\section*{Solder joint life under narrow-band random vibration}

\subsection*{Result}

A solder joint carries a zero-mean alternating stress. Let $S$ be the stress amplitude, from mean to peak, and let $\Delta S=2S$ be the stress range, from valley to peak. At constant amplitude the joint survives
\begin{equation}
N(S)=C\,S^{-b} \label{eq:sn}
\end{equation}
cycles, with $b>0$. If the board resonates at frequency $f$ and the joint stress is a stationary narrow-band Gaussian process of rms value $s$, the life is
\begin{equation}
T=\frac{C}{f\,(\sqrt2\,s)^{b}\,\Gamma(1+b/2)} . \label{eq:life}
\end{equation}
Here $T$ is the time at which the expected Miner damage sum reaches 1. For a flat base acceleration density, a fixed quality factor $Q$ and a stress proportional to board deflection with a fixed factor,
\begin{equation}
T\propto f^{\,3b/2-1}. \label{eq:scaling}
\end{equation}
If the fatigue data are stated by range, $N=C_R\,(\Delta S)^{-b}$, the constant in \eqref{eq:life} is $C=2^{-b}C_R$.

\subsection*{Model of an engine-mounted controller}

The controller board is treated as a single oscillator with $f=$ 200 Hz. Its base acceleration has the one-sided density $W=$ 1 $\mathrm{(m/s^2)^2/Hz}$, and the required life is 10 thousand hours. The assumed model parameters are $Q=$ 20, a joint stress per board deflection $k=$ 50 MPa/mm, and $b=$ 6. The fatigue constant is fixed by an assumed constant-amplitude test: $N_0=$ 1 million cycles to failure at the stress range $R_0=$ 40 MPa.

\subsection*{Wrong attempt}

\textbf{This attempt is wrong.} The test gives
\begin{equation}
C_R=N_0R_0^{\,b}. \label{eq:cr}
\end{equation}
The attempt then sets
\begin{equation}
C=C_R \qquad\text{(wrong)} \label{eq:wrong}
\end{equation}
and inserts this constant into \eqref{eq:life}. With the rms stress $s=$ 2.51 MPa, which follows from \eqref{eq:rms} below, it obtains a life of 474 thousand hours and declares the requirement met.

\subsection*{Symptom}

Apply the attempt's fatigue law to the test that supplied its constant. A range $R_0$ is an amplitude $R_0/2$, so \eqref{eq:sn} with \eqref{eq:wrong} predicts
\begin{equation}
N=N_0R_0^{\,b}\left(\frac{R_0}{2}\right)^{-b}=2^{b}N_0 .
\end{equation}
That is 64 million cycles instead of 1 million. The law contradicts its own calibration.

\subsection*{Faulty line}

The fault is \eqref{eq:wrong}. The constant $C_R$ belongs to the range, whereas $S$ in \eqref{eq:sn} is the amplitude. Substituting $\Delta S=2S$ gives
\begin{equation}
N=C_R(2S)^{-b}=2^{-b}C_R\,S^{-b},
\qquad C=2^{-b}C_R=N_0\left(\frac{R_0}{2}\right)^{b}. \label{eq:right}
\end{equation}

\subsection*{Mended derivation}

\paragraph{Damage.} Write the narrow-band stress as $X\cos2\pi ft+Y\sin2\pi ft$, where $X$ and $Y$ vary slowly over one period and are, at any instant, independent Gaussian variables of zero mean and variance $s^2$. The amplitude is $S=\sqrt{X^2+Y^2}$. Integrating the joint density of $X$ and $Y$ over the polar angle gives the Rayleigh density
\begin{equation}
p(S)=\frac{S}{s^2}\,e^{-S^2/(2s^2)} .
\end{equation}
Each cycle adds damage $1/N(S)=S^b/C$, and $f$ cycles occur per unit time. With $u=S^2/(2s^2)$ the expected damage rate is
\begin{equation}
\frac{f}{C}\int_0^\infty S^b p(S)\,dS
=\frac{f}{C}(\sqrt2\,s)^b\int_0^\infty u^{b/2}e^{-u}\,du
=\frac{f}{C}(\sqrt2\,s)^b\,\Gamma(1+b/2).
\end{equation}
Its reciprocal is \eqref{eq:life}.

\paragraph{Rms stress.} The deflection $z$ relative to the base obeys $\ddot z+(\omega_0/Q)\dot z+\omega_0^2z=-a(t)$, with $\omega_0=2\pi f$ and base acceleration $a$. Its variance is
\begin{equation}
\sigma_z^2=\frac{W}{2\pi}\int_0^\infty
\frac{d\omega}{(\omega_0^2-\omega^2)^2+(\omega_0\omega/Q)^2}
=\frac{W}{2\pi}\,\frac{\pi Q}{2\omega_0^3}
=\frac{QW}{32\pi^3f^3}.
\end{equation}
With stress $kz$, the rms stress is
\begin{equation}
s=k\sqrt{\frac{QW}{32\pi^3f^3}} . \label{eq:rms}
\end{equation}

\paragraph{Frequency.} Inserting \eqref{eq:rms} into \eqref{eq:life} gives
\begin{equation}
T=\frac{C}{\Gamma(1+b/2)}
\left(\frac{16\pi^3}{k^2QW}\right)^{b/2}f^{\,3b/2-1},
\end{equation}
which proves \eqref{eq:scaling} for fixed $C$, $b$, $k$, $Q$ and $W$. The lower stress contributes $3b/2$ to the exponent, and the faster cycling subtracts 1.

\subsection*{Size of the error}

With $C$ from \eqref{eq:right}, the model controller has a life of 7.41 thousand hours, which is below the requirement. The wrong and correct lives stand in the ratio
\begin{equation}
\frac{T_{\text{wrong}}}{T}=\frac{C_R}{2^{-b}C_R}=2^b ,
\end{equation}
here 64. The slip therefore turns a failed requirement into an apparent pass.

The ratio does not contain $f$, so the slip leaves the exponent in \eqref{eq:scaling} intact, and a check of the frequency scaling cannot reveal it. With the other parameters held, the correct life reaches the requirement when the resonance is raised to
\begin{equation}
f_{\text{req}}=f\left(\frac{T_{\text{req}}}{T}\right)^{1/(3b/2-1)},
\end{equation}
where $T_{\text{req}}$ is the required life. For the model controller this is 208 Hz.

The correct and wrong lives form parallel straight lines on logarithmic axes, and the wrong line crosses the required life at a lower frequency than the correct one. Both are plotted against the resonance frequency $f$, with $W=$ 1 $\mathrm{(m/s^2)^2/Hz}$, $Q=$ 20, $k=$ 50 MPa/mm, $b=$ 6 and the constant-amplitude test held fixed.

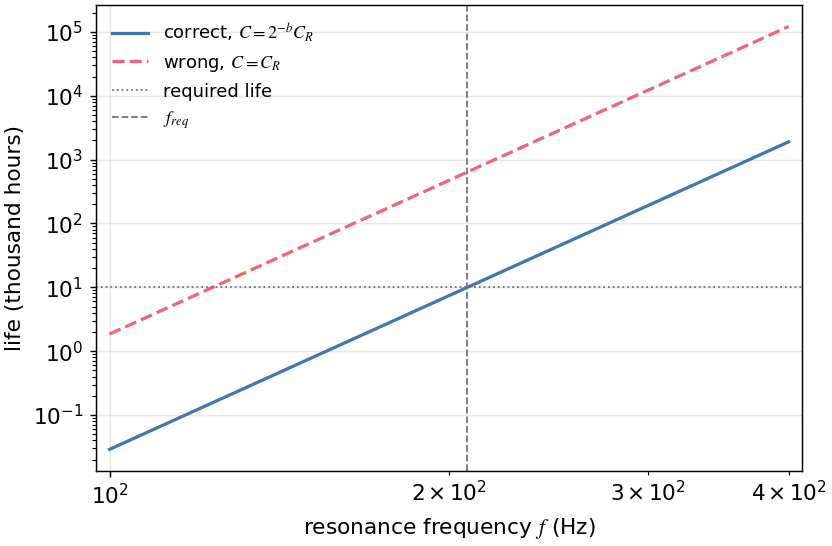

